\section*{Ghost irradiance of a uniform clear field: comments}

\paragraph{What is claimed.}
A two-reflection ghost is light that reaches the wafer after two extra reflections, at surfaces of power reflectance $R_1$ and $R_2$. Let a clear field have the direct irradiance $E_0$, delivered through the image-side numerical aperture $\mathrm{NA}$. At a wafer point whose whole ghost cone, of aperture $\mathrm{NA}_g$, traces back to uniformly bright mask and pupil, the ghost adds the irradiance $E_g$ with
\begin{equation}
\frac{E_g}{E_0}=R_1R_2\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2 .
\end{equation}
``Uniformly bright'' means that the radiance is the same at every clear mask point and in every direction that the pupil accepts. The further premises are ray optics, addition of irradiances, reflectances that do not vary with angle, cones centred on the wafer normal, and equal remaining losses for the direct and the ghost light.

\paragraph{Why the square of the aperture appears.}
Irradiance weights each direction with the cosine of its angle to the normal. For radiance $L$ in a medium of index $n$, filling a cone of half-angle $\theta$,
\begin{equation}
E=2\pi L\int_0^{\theta}\sin t\,\cos t\,dt=\pi L\sin^2\theta
=\pi B\,\mathrm{NA}^2,\qquad B=\frac{L}{n^2},\quad \mathrm{NA}=n\sin\theta .
\end{equation}
The square is therefore exact at large angles too; no small-angle step was made.

\paragraph{Which quantity is conserved.}
Along a ray, lossless refraction conserves $B=L/n^2$, and a reflection multiplies it by the reflectance. If $T$ collects the losses common to both beams, the direct cone arrives with $TB$ and the ghost cone with $R_1R_2TB$. The two irradiances are $\pi TB\,\mathrm{NA}^2$ and $\pi R_1R_2TB\,\mathrm{NA}_g^2$. Their quotient is the claimed ratio, and the index of an immersion liquid has dropped out.

\paragraph{Where the defocus went.}
The same irradiance can be summed over the source instead of over directions. Let a bright plane lie at distance $D$ from a parallel receiving plane, in a medium of index 1. A source element $dA$ at lateral distance $r$ from the receiving point contributes $L D^2\,dA/(r^2+D^2)^2$, because the squared distance is $r^2+D^2$ and each of the two cosines is $D/\sqrt{r^2+D^2}$. A bright ring $r_a<r<r_b$ gives
\begin{equation}
E=\int_{r_a}^{r_b}\frac{2\pi L D^2 r\,dr}{(r^2+D^2)^2}
=\pi L\left(\frac{r_b^2}{r_b^2+D^2}-\frac{r_a^2}{r_a^2+D^2}\right)
=\pi L\left(\sin^2\theta_b-\sin^2\theta_a\right),
\end{equation}
with $\tan\theta_{a,b}=r_{a,b}/D$. At fixed angle, the contribution per unit source area falls as $1/D^2$, while the source area within a given range of angles grows as $D^2$. The product does not contain $D$.

\paragraph{The smallest model: one chrome disc, one clear ring, one pellicle.}
Let the chrome face of a mask look towards a flat, parallel pellicle at distance $h$, with index 1 in the gap. An opaque chrome disc of radius $a$ is surrounded by a clear ring $a<r<b$, and chrome covers everything beyond $b$. The clear ring reflects nothing. The reflectances are $R_c$ for the chrome and $R_p$ for the pellicle.

Ghost light enters through the ring, is reflected back by the pellicle, is reflected forward at the disc centre, and then crosses the pellicle and the lens. It lands on the image of the disc centre. The direct irradiance there is zero, so $E_0$ is the value at a clear point. The transmittances of pellicle and lens, taken as constant over angle, are common to both beams and cancel.

Unfolding the reflection at the pellicle gives $D=2h$, which is the ghost defocus in mask space. A ray that leaves the disc centre at angle $\theta$ traces back to $r=2h\tan\theta$, so each radius has its own sine:
\begin{equation}
s(r)=\frac{r}{\sqrt{r^2+4h^2}} .
\end{equation}
For a lens of reduction $M$ that obeys the sine condition, the pupil accepts mask-side sines up to $s_m=\mathrm{NA}/M$, and the illumination fills this range. The outer edge of the ghost cone is $s_o=\min[s_m,s(b)]$, so that $\mathrm{NA}_g=Ms_o$. For $s(a)<s_o$ the two-reflection ghost is
\begin{equation}
\frac{E_g}{E_0}=R_cR_p\,\frac{s_o^2-s(a)^2}{s_m^2} .
\end{equation}

\paragraph{Comparison: the word ``whole'' carries weight.}
The model gives the general statement for the outer cone minus the same statement for an inner cone of sine $s(a)$. Rays in the inner cone trace back to the disc itself, which is dark. In the limit $a\to0$ at fixed $h$ and $b$ the inner cone closes, and
\begin{equation}
\frac{E_g}{E_0}\to R_cR_p\frac{s_o^2}{s_m^2}
=R_cR_p\left(\frac{\mathrm{NA}_g}{\mathrm{NA}}\right)^2 ,
\end{equation}
which is the general statement. For a finite disc, the full-cone formula exceeds the two-reflection ghost by $R_cR_p\,s(a)^2/s_m^2$.

\paragraph{Numbers.}
Take a chrome reflectance of 10 percent at 193 nm. The other parameters are assumed: pellicle reflectance 1 percent, $\mathrm{NA}=$ 1.35, reduction $M=$ 4, $a=$ 1 mm and $b=$ 10 mm. Then $s_m=$ 0.3375. The table uses three assumed pellicle distances. Its third column is the full-cone value, reached for $a\to0$; its last column is the ghost at the centre of the finite disc.

\begin{center}
\begin{tabular}{cccc}
$h$ (mm) & $\mathrm{NA}_g$ & full cone (percent of $E_0$) & finite disc (percent of $E_0$)\\
\hline
6 & 1.35 & 0.100 & 0.0939\\
12 & 1.35 & 0.100 & 0.0985\\
24 & 0.816 & 0.0365 & 0.0361
\end{tabular}
\end{center}

\paragraph{What ``independent of defocus'' means.}
The first two rows have different defocus and the same full-cone ghost, because the pupil limits both cones. In the third row the ring edge limits the cone, and $\mathrm{NA}_g$ itself has shrunk. The change occurs where $s(b)=s_m$, that is, at
\begin{equation}
h_c=\frac{b}{2\tan\theta_m},\qquad \sin\theta_m=s_m ,
\end{equation}
which is 13.9 mm here. Defocus thus enters the full-cone formula through $\mathrm{NA}_g$ alone: at fixed $\mathrm{NA}_g$ the ratio does not change. The finite disc adds a second dependence, since $s(a)$ falls as $h$ grows and the dark inner cone narrows.

The plot below shows both ghost values against the pellicle distance $h$, with $R_c=$ 10 percent, $R_p=$ 1 percent, $\mathrm{NA}=$ 1.35, $M=$ 4, $b=$ 10 mm and, for the finite disc, $a=$ 1 mm. The full-cone value stays constant up to $h_c$ and falls beyond it. The finite-disc value lies well below it at small $h$, rises towards it as the dark inner cone narrows, and peaks at $h_c$.

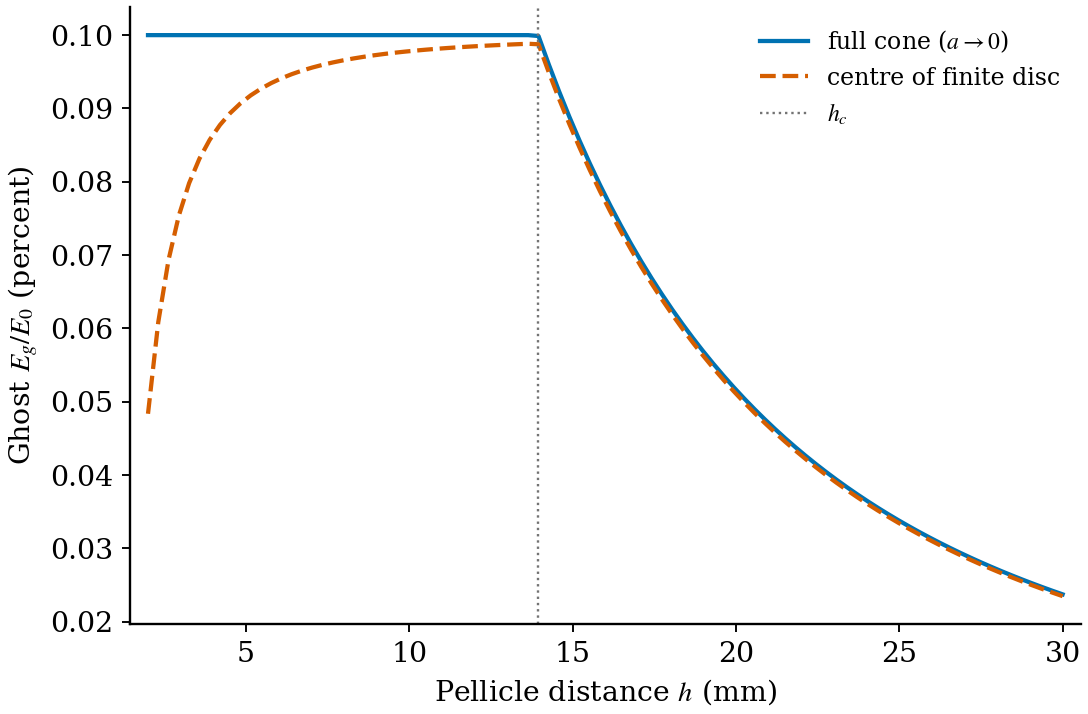

\paragraph{What further reflections add.}
A backward ray that meets the ring ends there, since the ring does not reflect. A ray that meets the outer chrome moves further outward at each bounce and never reaches the ring. Further light can therefore come through the inner cone alone, after at least two reflections at the chrome and two at the pellicle. For $s(a)<s_m$ its total contribution obeys
\begin{equation}
\frac{E_{\mathrm{more}}}{E_0}\le (R_cR_p)^2\,\frac{s(a)^2}{s_m^2} .
\end{equation}
At $h=$ 6 mm this bound is 6.05 × 10⁻⁸. It vanishes for $a\to0$, so in that limit the two-reflection result is the complete ghost of the model.